# Response of a Grassmann geodesic to changes in a four-site Hückel chain

## Question

A row of four dangling-bond orbitals on a silicon surface is modelled by one orthonormal orbital per site and four electrons. Each occupied orbital holds two electrons. The Hückel matrix is that of an open four-site chain, the same form as for the π orbitals of butadiene:

$$
h=\begin{pmatrix}0&-a&0&0\\-a&0&-b&0\\0&-b&0&-a\\0&0&-a&0\end{pmatrix},\qquad a,b>0 .
$$

The outer bonds have hopping $a$ and the middle bond has hopping $b$. Two bond alternation patterns are compared:

- pattern A: $a_A=w(1+d)$, $b_A=w(1-d)$;
- pattern B: $a_B=w(1-d)$, $b_B=w(1+d)$.

The mean hopping is assumed to be $w=$ 0.1 eV and the alternation is assumed to be $d=$ 0.2. A direct minimisation for pattern B starts from the occupied subspace of pattern A.

Let $L$ be the length of the Grassmann geodesic from the occupied subspace of A to that of B. Predict the sign and size of the response to each change, first by reasoning and then by calculation. Each change is made separately from the base case.

1. Both hoppings of pattern B are multiplied by 1.25.
2. The alternation $d$ is doubled in both patterns.
3. Two electrons are removed from the chain.
4. In pattern B the two end sites are raised in energy by $\varepsilon=$ 0.02 eV.
5. The alternation is doubled as in change 2, and the quantity asked for is the fraction of a search direction that would lie in the wrong space at B if it were carried over without transport.

## Solution

### The geodesic and the transport

Let $Y$ be an $n\times p$ matrix of orthonormal occupied orbitals, with $n\ge 2p$. Matrices $Y$ and $YQ$ with orthogonal $Q$ describe the same subspace. A tangent $D$ satisfies $Y^TD=0$, and the metric is $\langle D_1,D_2\rangle=\mathrm{tr}\,D_1^TD_2$. Take a tangent $H$ with thin singular value decomposition $H=U\Sigma V^T$. Columns of $U$ with nonzero singular value are orthogonal to $Y$ because $Y^TH=0$. The others are chosen orthogonal to $Y$ as well. The claim is that

$$
Y(t)=YV\cos(\Sigma t)V^T+U\sin(\Sigma t)V^T
$$

is the geodesic with $Y(0)=Y$ and $\dot Y(0)=H$.

**Proof.** From $Y^TY=I$, $U^TU=I$ and $Y^TU=0$ it follows that $Y(t)^TY(t)=I$ and $Y(t)^T\dot Y(t)=0$. Differentiating twice gives

$$
\ddot Y(t)=-Y(t)\,V\Sigma^2V^T .
$$

The acceleration lies in the span of $Y(t)$, so its tangent part vanishes. This is the geodesic condition for the stated metric.

The speed follows from $\dot Y^T\dot Y=V\Sigma^2V^T$, whose trace is $\|\Sigma\|_F^2$. The length from $0$ to $t\ge 0$ is therefore $t\,\|\Sigma\|_F$.

A tangent $D$ at $Y$ is transported along this geodesic as

$$
D(t)=\left[-YV\sin(\Sigma t)U^T+U\cos(\Sigma t)U^T+I-UU^T\right]D .
$$

Multiplication by $Y(t)^T$ gives $-V\cos\sin U^TD+V\sin\cos U^TD=0$, with $\Sigma t$ as the argument throughout. Thus $D(t)$ stays tangent. Its derivative is $\dot D(t)=-Y(t)V\Sigma U^TD$, which has no tangent part. This is the condition of parallel transport.

At $t=1$ the overlap is $Y^TY(1)=V\cos\Sigma\,V^T$. If all entries of $\Sigma$ lie below $\pi/2$, they are the principal angles between the two subspaces. By the theorem on principal angles, this geodesic is then the shortest one.

### Base case

Mirror symmetry splits the chain into two blocks. Use the even vectors $(1,0,0,1)/\sqrt2$ and $(0,1,1,0)/\sqrt2$, and the odd vectors $(1,0,0,-1)/\sqrt2$ and $(0,1,-1,0)/\sqrt2$. Then

$$
h_{\rm even}=\begin{pmatrix}0&-a\\-a&-b\end{pmatrix},\qquad
h_{\rm odd}=\begin{pmatrix}0&-a\\-a&b\end{pmatrix}.
$$

Define $R=\sqrt{a^2+b^2/4}$ and an angle $\theta$ between $0$ and $\pi/4$ by

$$
\tan2\theta=\frac{2a}{b}.
$$

The lower eigenvectors of the blocks are

$$
y_E=(\sin\theta,\cos\theta),\qquad y_O=(\cos\theta,\sin\theta),
$$

with energies $-b/2-R$ and $b/2-R$. The upper levels are $-b/2+R$ and $b/2+R$. Since $2R>b$, the two lower eigenvectors are the two lowest orbitals of the chain, and four electrons fill them.

Write $Y(\theta)=[y_E,y_O]$ and $W(\theta)=dY/d\theta=[u_E,u_O]$, where

$$
u_E=(\cos\theta,-\sin\theta),\qquad u_O=(-\sin\theta,\cos\theta).
$$

The columns of $W$ are the empty orbitals, up to sign. A change of pattern turns both occupied orbitals by the same angle. Pattern A has the larger $a/b$, hence the larger $\theta$, and the turn is

$$
\varphi=\theta_A-\theta_B>0 .
$$

The tangent from A to B is $H=-\varphi W_A$. Its decomposition is $U=-W_A$, $\Sigma=\varphi I$, $V=I$. Insertion gives $Y(1)=Y_A\cos\varphi-W_A\sin\varphi=Y(\theta_A-\varphi)=Y_B$, as required. Therefore

$$
L=\|\Sigma\|_F=\sqrt2\,\varphi .
$$

The difference formula for the tangent, applied to $2\theta_A$ and $2\theta_B$, gives

$$
\tan2\varphi=\frac{8d}{5(1-d^2)} .
$$

Numerically, $\varphi=$ 0.161 rad and $L=$ 0.228.

### Change 1: stronger hoppings in pattern B

**Reasoning.** The geodesic depends on subspaces. A common positive factor changes the eigenvalues of $h_B$ but neither its eigenvectors nor their order. So $\Sigma$ stays the same, and the response of $L$ is zero.

The energy to be gained in the minimisation does respond. For a subspace $Y(\theta)$ and the matrix $h_B$, the two orbital energies are

$$
-\frac{b_B}{2}-R_B\cos2(\theta-\theta_B),\qquad
+\frac{b_B}{2}-R_B\cos2(\theta-\theta_B).
$$

With two electrons in each orbital, the starting subspace lies above the minimum by

$$
\Delta E=4R_B(1-\cos2\varphi).
$$

At fixed $\varphi$ this is proportional to $R_B$, so it rises by the factor 1.25.

**Calculation.** $L$ remains 0.228. The energy excess rises from 20.5 meV to 25.7 meV. The distance to be covered is unchanged, while the energy scale along the path is larger.

### Change 2: doubled alternation

**Reasoning.** A larger $d$ moves the two values of $\theta$ apart, so $L$ increases. The size follows from the slope of $L=2\varphi/\sqrt2$. Differentiation of $2\varphi=\arctan[8d/(5(1-d^2))]$ gives, after rearrangement,

$$
\frac{d(2\varphi)}{dd}=\frac{5}{3+\dfrac{(1-5d^2)^2}{8(1+d^2)}} .
$$

For $5d^2<1$ the fraction in the denominator falls as $d$ grows, so the slope rises. It starts at $8/5$ for $d=0$ and reaches $5/3$ at $5d^2=1$. The old and the new alternation both lie in this range.

A rising slope means that $L$ more than doubles. An upper bound follows from the two limiting slopes: the new $2\varphi$ is below $(5/3)(2d)$, and the old one is above $(8/5)d$. Hence

$$
2<\frac{L(2d)}{L(d)}<\frac{25}{12}.
$$

The arctangent alone would suggest saturation, but here the growth of its argument outweighs it.

**Calculation.** At $d=$ 0.4 the length is $L=$ 0.460. The ratio to the base case is 2.024, inside the predicted interval.

### Change 3: two electrons removed

**Reasoning.** One doubly occupied orbital remains. It is the even one, because $-b/2-R$ is the lowest level in both patterns. It still turns by $\varphi$, but $\Sigma$ now has one entry instead of two equal ones. Its Frobenius norm falls by the factor $1/\sqrt2$.

The length does not halve: squared angles add, and the length is the square root of their sum.

**Calculation.** The new length is $L=\varphi=$ 0.161, a decrease of 29.3 percent from the base value 0.228.

### Change 4: end sites of pattern B raised

**Reasoning.** The term $\varepsilon$ enters the first diagonal element of both blocks. Mirror symmetry survives, but the two orbitals now turn by different angles. For $|\varepsilon|<b_B$ the lower eigenvectors keep their form, with

$$
\tan2\theta_E=\frac{2a_B}{b_B+\varepsilon},\qquad
\tan2\theta_O=\frac{2a_B}{b_B-\varepsilon}.
$$

The two lower block states remain the occupied ones. The upper even level minus the lower odd level is

$$
-b_B+\sqrt{\tfrac14(b_B+\varepsilon)^2+a_B^2}+\sqrt{\tfrac14(b_B-\varepsilon)^2+a_B^2},
$$

which is positive because the two roots exceed $(b_B+\varepsilon)/2$ and $(b_B-\varepsilon)/2$.

The singular values are the magnitudes of $\sigma_E=\theta_A-\theta_E$ and $\sigma_O=\theta_A-\theta_O$. A positive $\varepsilon$ lowers $\theta_E$ and raises $\theta_O$. So $\sigma_E$ grows and $\sigma_O$ shrinks, by equal amounts to first order:

$$
\sigma_E-\sigma_O\approx\frac{2a_B\varepsilon}{b_B^2+4a_B^2}.
$$

In $L^2=\sigma_E^2+\sigma_O^2$ the first-order terms cancel. Reversing the sign of $\varepsilon$ exchanges $\sigma_E$ and $\sigma_O$, so $L$ is an even function of $\varepsilon$. Expansion of the arctangents to second order gives

$$
L^2\approx2\varphi^2+\frac{2a_B(a_B-2\varphi b_B)}{(b_B^2+4a_B^2)^2}\,\varepsilon^2 .
$$

The sign of the response is that of $a_B-2\varphi b_B$. Its value is 0.0414 eV, which is positive. The length increases, and it would also increase if the end sites were lowered by the same small amount.

**Calculation.** The estimated splitting is 0.0800 rad. The full formulas give $\sigma_E=$ 0.199 rad and $\sigma_O=$ 0.118 rad, hence a splitting of 0.0801 rad. The length is $L=$ 0.231, an increase of 1.61 percent. The second-order formula gives 0.231. The two lengths agree to within one part in a thousand.

The length $L$ is smallest at $\varepsilon=0$ and rises equally on both sides. It is plotted against the end-site shift together with $\sigma_E$ and $\sigma_O$, for fixed $w=$ 0.1 eV and $d=$ 0.2. The two singular values cross at $\varepsilon=0$ and change in opposite directions, so their much larger changes nearly cancel in $L$ when the shift is small.

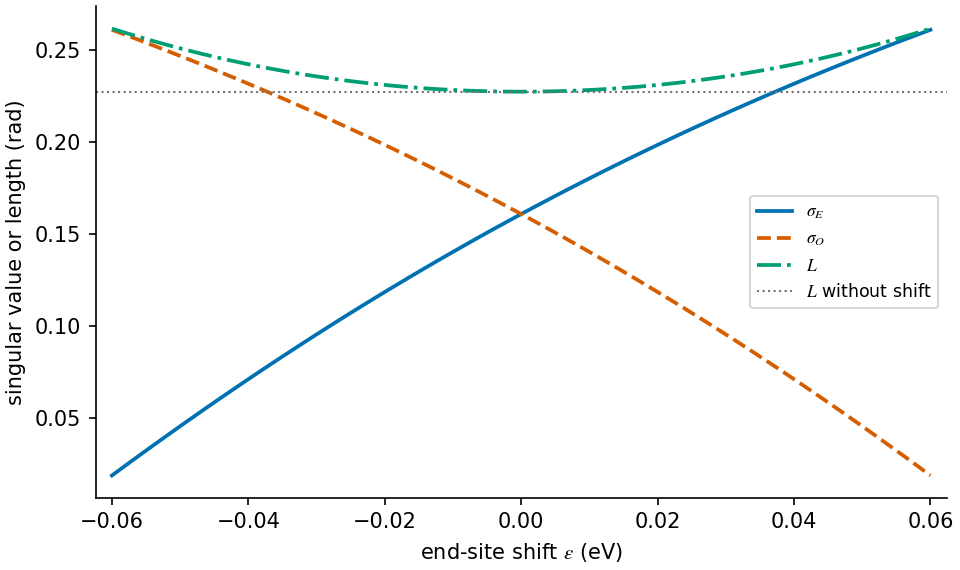

### Change 5: a search direction without transport

**Reasoning.** Let $D=W_AK$ be a search direction at A, with any nonzero $2\times2$ matrix $K$. Here $U$ spans the whole empty space, so $(I-UU^T)D=0$. The transport formula gives

$$
D(1)=\left(Y_A\sin\varphi+W_A\cos\varphi\right)K=W_BK .
$$

The coefficients $K$ are kept, while the empty orbitals turn with the occupied ones. The norm of $D$ is preserved.

If $D$ is instead used unchanged at B, it is no longer tangent:

$$
Y_B^TD=-\sin\varphi\,K .
$$

A fraction $\sin\varphi$ of its norm lies in the occupied space of B. Projecting that part away leaves a vector of norm $\cos\varphi\,\|D\|$, so projection shortens the direction where transport does not.

Doubling the alternation raises $\varphi$ and therefore this fraction. Since $\sin\varphi/\varphi$ decreases with $\varphi$ in the range concerned, the fraction grows by a smaller factor than $L$ does in change 2.

**Calculation.** The misplaced fraction rises from 0.160 to 0.320, a factor of 1.997. The factor for the length was 2.024.

### Summary of responses

| Change | Predicted sign and size | Before | After |
|---|---|---:|---:|
| 1. Hoppings of B scaled | $L$ unchanged | 0.228 | 0.228 |
| 2. Alternation doubled | $L$ up, factor between 2 and 25/12 | 0.228 | 0.460 |
| 3. Two electrons removed | $L$ down, factor $1/\sqrt2$ | 0.228 | 0.161 |
| 4. End sites of B raised | $L$ up, second order in $\varepsilon$ | 0.228 | 0.231 |
| 5. No transport, alternation doubled | misplaced fraction up, by less than the factor of $L$ | 0.160 | 0.320 |

All five answers follow from the singular values of the connecting tangent. Their number is set by the occupation. Without the end-site shift of change 4, each of them equals $\varphi$, which is set by the ratios $a/b$ of the two patterns.